# Steady argon damage and turn-off shift in a back-channel etch: one mode, one sheet

## Premises

I model the IGZO channel of a bottom-gate transistor from the moment $t=0$ at which the source–drain metal has cleared and argon ions reach the film. The back surface recedes at constant speed $v$, and $y$ is the depth below its current position. I assume that the ions create donors at the rate $Ge^{-y/b}$ per unit volume, with $G$ and $b$ constant. These donors are singly ionized and immobile, and they neither anneal nor saturate.

The etch removes a thickness $h=vt$ and leaves a thickness $d$. The film has absolute permittivity $\varepsilon$. The gate dielectric has capacitance $C_i$ per unit area and acquires no charge. The elementary charge is $q>0$.

## One mode for the damage

A fixed piece of film approaches the surface as $dy/dt=-v$, so the density of created donors obeys

$$\frac{\partial N}{\partial t}=v\frac{\partial N}{\partial y}+Ge^{-y/b},\qquad N(y,0)=0 .$$

The source is an eigenfunction of $\partial/\partial y$, so one basis function closes the equation. With $N=n(t)e^{-y/b}$ I get

$$\frac{dn}{dt}=G-\frac{v}{b}\,n,\qquad n(t)=\frac{Gb}{v}\left(1-e^{-vt/b}\right).\tag{1}$$

To check that nothing has been truncated, I add up the history of the piece now at depth $y$. At an earlier time $t'$ it lay at depth $y+v(t-t')$, and

$$\int_0^t Ge^{-[y+v(t-t')]/b}\,dt'=n(t)\,e^{-y/b}.$$

The single mode is therefore the exact solution. Its amplitude relaxes in the time $b/v$, during which a thickness $b$ is removed.

## One sheet for the electrostatics

Let $x=d-y$ be the height above the dielectric and $\phi(x)$ the potential. I take the film to be empty of mobile electrons, with zero field at the back surface. The donors then make $\phi$ rise with $x$, so the electron energy $-q\phi$ is lowest at $x=d$.

I define the full-depletion, or turn-off, voltage as the gate voltage that puts $\phi(d)$ at a fixed threshold, the same with and without damage. Its shift $\Delta V$ refers to an undamaged film of the same final thickness. By linearity, any background donors cancel from the shift.

A sheet of $S$ donors per unit area at height $x$ sends all its flux to the gate, through the film below it and the dielectric in series. It raises $\phi(d)$ relative to the gate by $qS(1/C_i+x/\varepsilon)$, and the gate voltage must fall by that amount. This expression is linear in $x$, so the whole mode acts as one sheet at its centroid depth $\bar y$. Integrating over $0\le y\le d$ gives

$$S=nb\left(1-e^{-d/b}\right),\qquad \bar y=b-\frac{d}{e^{d/b}-1},$$

and hence

$$\Delta V=-qS\left[\frac1{C_i}+\frac{d-\bar y}{\varepsilon}\right]=-qnb\left[\frac{1-e^{-d/b}}{C_i}+\frac{d-b+be^{-d/b}}{\varepsilon}\right].\tag{2}$$

## Comparison with the general statement

For a creation rate $g(y)\ge0$ with finite moments $M_k=\int_0^\infty y^k g\,dy$, the history integral of a long etch gives the steady profile

$$N(y)=\frac1v\int_y^\infty g(y')\,dy' .$$

For a film thick enough to contain this profile, integration by parts gives $S=M_1/v$ and $\bar y=M_2/2M_1$. The exponential source has $M_1=Gb^2$ and $M_2=2Gb^3$, so

$$N(y)=\frac{Gb}{v}e^{-y/b},\qquad \Delta V_\infty=-q\,\frac{Gb^2}{v}\left[\frac1{C_i}+\frac{d-b}{\varepsilon}\right].\tag{3}$$

I divide (2) by (3) and write $\lambda=\varepsilon/C_i$:

$$\frac{\Delta V}{\Delta V_\infty}=\left(1-e^{-h/b}\right)\left[1-\frac{\lambda-b}{\lambda+d-b}\,e^{-d/b}\right].\tag{4}$$

For $d\ge2b$ the fraction inside the bracket has magnitude below 1. The model thus reproduces (3) when $h\gg b$, which makes the damage steady, and $d\gg b$, which keeps it inside the film. Both corrections fall exponentially.

## Numbers

I assume $G$ = 2 × 10¹⁷ cm⁻³ s⁻¹, $b$ = 2 nm, a film of relative permittivity 10, and a dielectric 50 nm thick of relative permittivity 4. The assumed etch speeds are 0.1, 0.2 and 0.4 nm/s. The results belong to this model film. These inputs give $C_i$ = 70.8 nF/cm² and $\lambda$ = 125 nm. I set $d$ = 30 nm.

At $v$ = 0.2 nm/s the steady surface density is 2.00 × 10¹⁸ cm⁻³, the steady sheet density is 4.00 × 10¹¹ cm⁻², and $\Delta V_\infty$ = −1.11 V. The film term $(d-b)/\varepsilon$ supplies 18.3% of this shift.

For $h$ = 10 nm, the first factor in (4) falls short of 1 by 0.674% and the second by 2.5 × 10⁻⁷. Leaving a film of just 4 nm would lower the second factor to 0.869.

The table compares (3) with (2) for two stopping rules, each ending at the same $d$.

| $v$ (nm/s) | $b/v$ (s) | $\Delta V_\infty$ (V) | $\Delta V$ (V), $h$ = 10 nm | $\Delta V$ (V), $t$ = 30 s |
|---|---|---|---|---|
| 0.1 | 20 | -2.215 | -2.200 | -1.721 |
| 0.2 | 10 | -1.107 | -1.100 | -1.052 |
| 0.4 | 5 | -0.554 | -0.550 | -0.552 |

## When a slower etch leaves more damage

At fixed $G$, $b$, $d$ and $h$, the ratio (4) does not contain $v$. Halving the speed then doubles the negative shift, even before the steady state is reached.

At fixed time I rewrite (1) as

$$n=Gt\int_0^1e^{-vts/b}\,ds .$$

This also grows as $v$ falls, but it is bounded by $Gt$. For $t$ = 30 s the shift tends to −3.32 V as $v\to0$.

The fixed-time shift follows the steady limit (3) in a fast etch, but bends away near $v=b/t$ = 0.067 nm/s and levels off at this bound. The shift at fixed removed thickness keeps growing as $1/v$, parallel to (3), even for an etch as shallow as $h=b$. The curves show $-\Delta V$ against $v$ on logarithmic axes, with $t$ = 30 s for the fixed-time etch, $d$ = 30 nm, and $G$ and $b$ held at their assumed values.

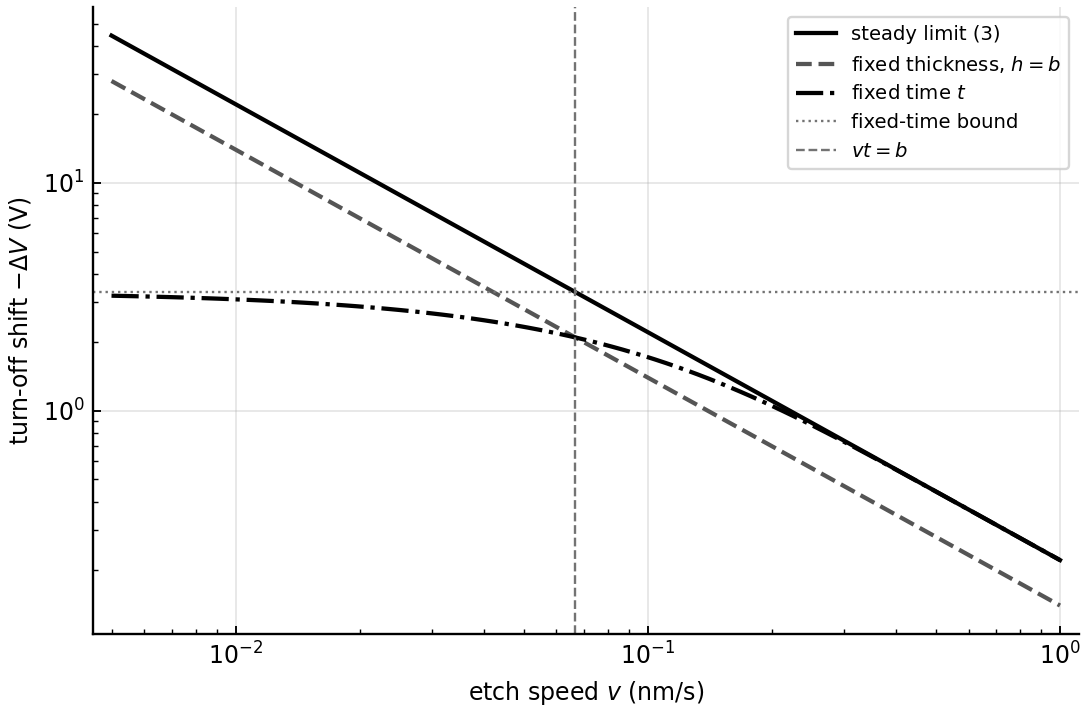

If $G$ and $v$ are both proportional to the ion flux and $b$ is fixed, lowering the flux leaves $G/v$ unchanged, and with it the shift at fixed $h$ and $d$. At given $b$, $h$ and $d$, slower etching leaves more donors when it raises $G/v$.